# The sin²ψ law and the strain-free direction: comments in the margin

**The line under comment.** An elastically isotropic film carries an equal biaxial stress $s$. Along a direction tilted by $\psi$ from the film normal its lattice strain is

$$e(\psi)=\frac{s}{E}\left[(1+\nu)\sin^2\psi-2\nu\right],\qquad \sin^2\psi_0=\frac{2\nu}{1+\nu},$$

where $e(\psi_0)=0$ for every $s\neq 0$. Here $E$ is Young's modulus and $\nu$ is Poisson's ratio, with $0\le\nu\le 1/2$. Tensile stress and extension are positive. Elasticity is linear, and strains are kept to first order.

## 1. At "equal biaxial stress": why the other components vanish

Let $z$ run along the film normal. The premises are a stress that does not vary along the film plane, no body force, and a top surface free of traction. Equilibrium, $\sum_j\partial_j\sigma_{ij}=0$, then reduces to

$$\partial_z\sigma_{iz}=0 .$$

Each $\sigma_{iz}$ is therefore constant through the thickness. It is zero at the free surface, so it is zero throughout the film. What remains is the in-plane part, and "equal biaxial" means that this part is $s$ times the two-dimensional unit matrix. With $\mathbf N$ the unit normal of the film,

$$\sigma_{ij}=s\,(\delta_{ij}-N_iN_j),\qquad \operatorname{tr}\sigma=2s .$$

The value of $s$ is also taken as uniform through the thickness.

## 2. At "lattice strain": why a plane spacing reports a tensor component

Diffraction measures the spacing of a family of planes, whereas the strain tensor is introduced through the lengths of lines. The link takes a short calculation.

Let a stress-free lattice deform homogeneously, so that a point $\mathbf X$ moves to $\mathbf x=(1+H)\mathbf X$. The planes of one family satisfy $\mathbf g_0\cdot\mathbf X=\text{integer}$, with $\mathbf g_0=\mathbf n/d_0$, unit normal $\mathbf n$ and stress-free spacing $d_0$. Inserting $\mathbf X=(1+H)^{-1}\mathbf x$ gives planes of the same form with

$$\mathbf g=(1+H)^{-T}\mathbf g_0\simeq\frac{\mathbf n-H^{T}\mathbf n}{d_0}.$$

The new spacing is $d=1/|\mathbf g|$. To first order $|\mathbf g|=(1-\mathbf n\cdot H\mathbf n)/d_0$, hence

$$\frac{d-d_0}{d_0}=\mathbf n\cdot H\mathbf n=\mathbf n\cdot\varepsilon\,\mathbf n\equiv e,\qquad \varepsilon=\tfrac12(H+H^T).$$

The antisymmetric part of $H$, a small rotation, drops out of the quadratic form. The normal itself turns by an amount of first order in $H$. Since $\varepsilon$ is already of first order, using the turned normal in place of the old one changes $e$ in second order, which is dropped.

The reference is the stress-free lattice of the film material at the same composition and temperature. It is not the shape that the film had when it was deposited.

## 3. At "it follows that": the law in one step

Isotropic Hooke's law reads

$$\varepsilon_{ij}=\frac{1}{E}\left[(1+\nu)\sigma_{ij}-\nu\,\delta_{ij}\operatorname{tr}\sigma\right].$$

Project it on the unit vector $\mathbf n$ with $\mathbf n\cdot\mathbf N=\cos\psi$:

$$e=\frac{1}{E}\left[(1+\nu)\,\mathbf n\cdot\sigma\mathbf n-\nu\operatorname{tr}\sigma\right].$$

Comment 1 supplies both ingredients. The normal stress on the tilted plane is $\mathbf n\cdot\sigma\mathbf n=s(1-\cos^2\psi)=s\sin^2\psi$, and the trace is $2s$. Their insertion gives the law.

Two limits check the signs. At $\psi=0$ the strain is $-2\nu s/E$, the Poisson contraction due to two equal tensions. In the film plane $\sin^2\psi=1$, and the strain is $(1-\nu)s/E$, the extension due to one tension less the contraction due to the other.

## 4. At "the strain-free direction": a cone, and its conditions

The stress stands as a factor in front of the bracket. For $s\neq0$ the strain vanishes if and only if the bracket does, so

$$p\equiv\sin^2\psi_0=\frac{2\nu}{1+\nu}.$$

For $s=0$ every direction is strain-free and $\psi_0$ is not singled out.

A real tilt requires $0\le p\le1$. Since $dp/d\nu=2/(1+\nu)^2>0$, $p$ rises from 0 at $\nu=0$ to $2/3$ at $\nu=1/2$, and the requirement is met over the whole stated range. The azimuth does not enter. For $\nu>0$ the strain-free directions therefore form a cone about the film normal.

## 5. At "equal": what survives when the two stresses differ

Let the in-plane principal stresses be $s_1$ and $s_2$, and let $\varphi$ be the azimuth measured from the first principal axis. The projection of comment 3 gives

$$e=\frac{1}{E}\left[(1+\nu)(s_1\cos^2\varphi+s_2\sin^2\varphi)\sin^2\psi-\nu(s_1+s_2)\right].$$

For $s_1\ne s_2$, $\nu>0$ and $s_1+s_2\ne0$, the tilt at which the strain vanishes depends on azimuth. Halfway between the principal axes, at $\varphi=\pi/4$, the first parenthesis is $(s_1+s_2)/2$, and

$$e=\frac{s_1+s_2}{2E}\left[(1+\nu)\sin^2\psi-2\nu\right].$$

The tilt $\psi_0$ is thus strain-free at this azimuth even for unequal stresses, provided $s_1+s_2\neq0$.

## 6. At "depends on ν": the same law in bulk and shear moduli

The shear modulus is $G=E/[2(1+\nu)]$. Taking this factor out of the bracket gives

$$e=\frac{s}{2G}\left(\sin^2\psi-p\right).$$

With the bulk modulus $\kappa$, Poisson's ratio is $\nu=(3\kappa-2G)/[2(3\kappa+G)]$, so $1+\nu=9\kappa/[2(3\kappa+G)]$ and

$$p=\frac{2(3\kappa-2G)}{9\kappa}=\frac23-\frac{4G}{9\kappa}.$$

The number $2/3$ has a meaning: it is the mean of $\sin^2\psi$ over all directions. The mean strain is therefore $(s/2G)(2/3-p)=2s/(9\kappa)$, one third of the volume change $2s/(3\kappa)$. If the material cannot change its volume, $\kappa\to\infty$ and $p\to2/3$.

## 7. At "isotropic film": a polycrystal of anisotropic grains

A cubic grain has three stiffnesses, $C_{11}$, $C_{12}$ and $C_{44}$. Let the grains be randomly oriented. A diffraction line samples the grains whose plane normal lies along $\mathbf n$, so a premise is needed about how the grains share the load.

**Voigt's premise: every grain has the strain of the film.** Then $e$ is the film strain for every reflection, and the law holds with the moduli of the orientation-averaged stiffness. Write the averaged tensor as $\lambda\delta_{ij}\delta_{kl}+G(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})$. The sums $\sum C_{iijj}$ and $\sum C_{ijij}$ do not change when a grain is rotated, so they survive the average. Equating them to their values for one cubic grain, and dividing by 3, yields

$$3\lambda+2G=C_{11}+2C_{12},\qquad \lambda+4G=C_{11}+2C_{44}.$$

Three times the second equation minus the first gives $G$. The first gives $\kappa=\lambda+2G/3$:

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \kappa=\frac{C_{11}+2C_{12}}{3}.$$

**Reuss's premise: every grain has the stress of the film.** The strain now depends on the reflection, as the next comment shows.

## 8. At "the lattice strain": equal stress in every grain

Use the cube axes of a grain. Let $n_i$ and $N_i$ be the components of the plane normal and the film normal. With compliances $S_{11}$, $S_{12}$, $S_{44}$, where $S_{44}$ refers to the engineering shear strain $2\varepsilon_{ij}$,

$$\varepsilon_{ii}=S_{12}\operatorname{tr}\sigma+(S_{11}-S_{12})\sigma_{ii},\qquad \varepsilon_{ij}=\tfrac12S_{44}\sigma_{ij}\quad(i\neq j),$$

without summation over $i$. Put $S_0=S_{11}-S_{12}-\tfrac12S_{44}$. Projection on $\mathbf n$ gives

$$\frac{e}{s}=2S_{12}+\tfrac12S_{44}\sin^2\psi+S_0\sum_i n_i^2(1-N_i^2).$$

The sampled grains differ by a rotation about $\mathbf n$. Take all these rotations as equally likely, and let the line position report the equally weighted mean strain. Write $\mathbf N=\cos\psi\,\mathbf n+\sin\psi\,\mathbf t$ with $\mathbf t$ a unit vector perpendicular to $\mathbf n$. On average the cross term vanishes. The two perpendicular choices of $\mathbf t$ share $1-n_i^2$ equally, so

$$\langle N_i^2\rangle=n_i^2\cos^2\psi+\tfrac12(1-n_i^2)\sin^2\psi .$$

Define $\Gamma=n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2$. Squaring $\sum n_i^2=1$ gives $\sum n_i^4=1-2\Gamma$, and the sum over $i$ becomes $2\Gamma+(1-3\Gamma)\sin^2\psi$. Therefore

$$\frac{\langle e\rangle}{s}=2(S_{12}+S_0\Gamma)+(S_{11}-S_{12}-3S_0\Gamma)\sin^2\psi .$$

This is again linear in $\sin^2\psi$. Call the slope $1/(2G_\Gamma)$. Inverting the cubic stiffness gives $S_{11}-S_{12}=1/(C_{11}-C_{12})$, $S_{44}=1/C_{44}$ and $S_{11}+2S_{12}=1/(3\kappa)$, so

$$\frac{1}{2G_\Gamma}=\frac{1-3\Gamma}{C_{11}-C_{12}}+\frac{3\Gamma}{2C_{44}} .$$

Three times $S_{12}+S_0\Gamma$ plus the slope equals $S_{11}+2S_{12}=1/(3\kappa)$. This fixes the constant term, and

$$\langle e\rangle=\frac{s}{2G_\Gamma}\left(\sin^2\psi-p_\Gamma\right),\qquad p_\Gamma=\frac23-\frac{4G_\Gamma}{9\kappa}.$$

The form of comment 6 returns, with a shear modulus that belongs to the reflection. For 200 planes $\Gamma=0$ and $G_\Gamma=(C_{11}-C_{12})/2$. For 111 planes $\Gamma=1/3$ and $G_\Gamma=C_{44}$. When these two moduli differ, the two reflections have different strain-free tilts.

## 9. At "whatever the stress": how the cone supplies $d_0$

Put $x=\sin^2\psi$. The spacing is the straight line $d=d_0[1+(s/2G)(x-p)]$. Readings $d_a$ at $x_a$ and $d_b$ at $x_b$ determine its slope,

$$m=\frac{d_b-d_a}{x_b-x_a}=\frac{d_0s}{2G}.$$

At $x=p$ the line passes through $d_0$. Hence

$$d_0=d_a+m(p-x_a),\qquad s=\frac{2Gm}{d_0}.$$

No separate stress-free sample enters; the elastic constants take its place through $p$.

## 10. In numbers: a polycrystalline TiN hard mask

The grains are given the compiled stiffnesses of rock-salt TiN, $C_{11}=$ 625 GPa, $C_{12}=$ 165 GPa and $C_{44}=$ 163 GPa (listed by X. Wang et al. 2016, temperature not stated). The grains are randomly oriented. The readings are prescribed for a model film: the 200 spacing is 0.2128 nm at $\psi=0$ and 0.2119 nm at $\psi=$ 50°.

The bulk modulus is $\kappa=$ 318 GPa. Voigt's premise gives $E=$ 475 GPa and $\nu=$ 0.251. The slope of the readings is $m=$ −0.00153 nm. The two premises then lead to:

| Quantity | Equal strain (Voigt) | Equal stress (Reuss), 200 |
|---|---:|---:|
| Shear modulus in the law (GPa) | 190 | 230 |
| $\sin^2\psi_0$ | 0.402 | 0.346 |
| $\psi_0$ (degrees) | 39.3 | 36.0 |
| $d_0$ (nm) | 0.21218 | 0.21227 |
| $s$ (GPa) | −2.74 | −3.32 |

Both stresses are negative: the model film is compressed in its plane, and its planes parallel to the surface are spread apart. The stress-free spacings differ by a fraction 4.1 × 10⁻⁴, while the stress magnitudes stand in the ratio 1.21. By $s=2Gm/d0$, that ratio is the ratio of the shear moduli times the inverse ratio of the stress-free spacings.

For the 111 reflection, the equal-stress premise puts the strain-free tilt at 41.5°, against 36.0° for 200. Under the equal-strain premise both reflections share the tilt 39.3°. For this model hard mask, the strain-free direction is independent of the size of the stress under either premise, but its angle depends on how the grains share the load.

Dividing the strain laws of comments 6 and 8 by $s$ leaves lines fixed by the elastic constants alone, plotted here against $\sin^2\psi$ for TiN with $C_{11}=$ 625 GPa, $C_{12}=$ 165 GPa and $C_{44}=$ 163 GPa; under equal stress, $e$ stands for the mean $\langle e\rangle$. They cross zero at $\sin^2\psi=$ 0.346 for 200 under equal stress, 0.402 for every reflection under equal strain, and 0.439 for 111 under equal stress. All three meet at $\sin^2\psi=2/3$, where the strain per stress is $2/(9\kappa)$ whatever the shear modulus.

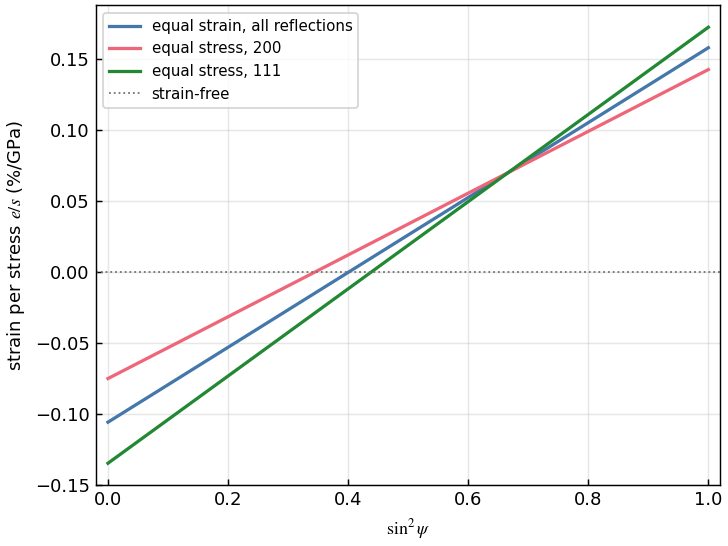

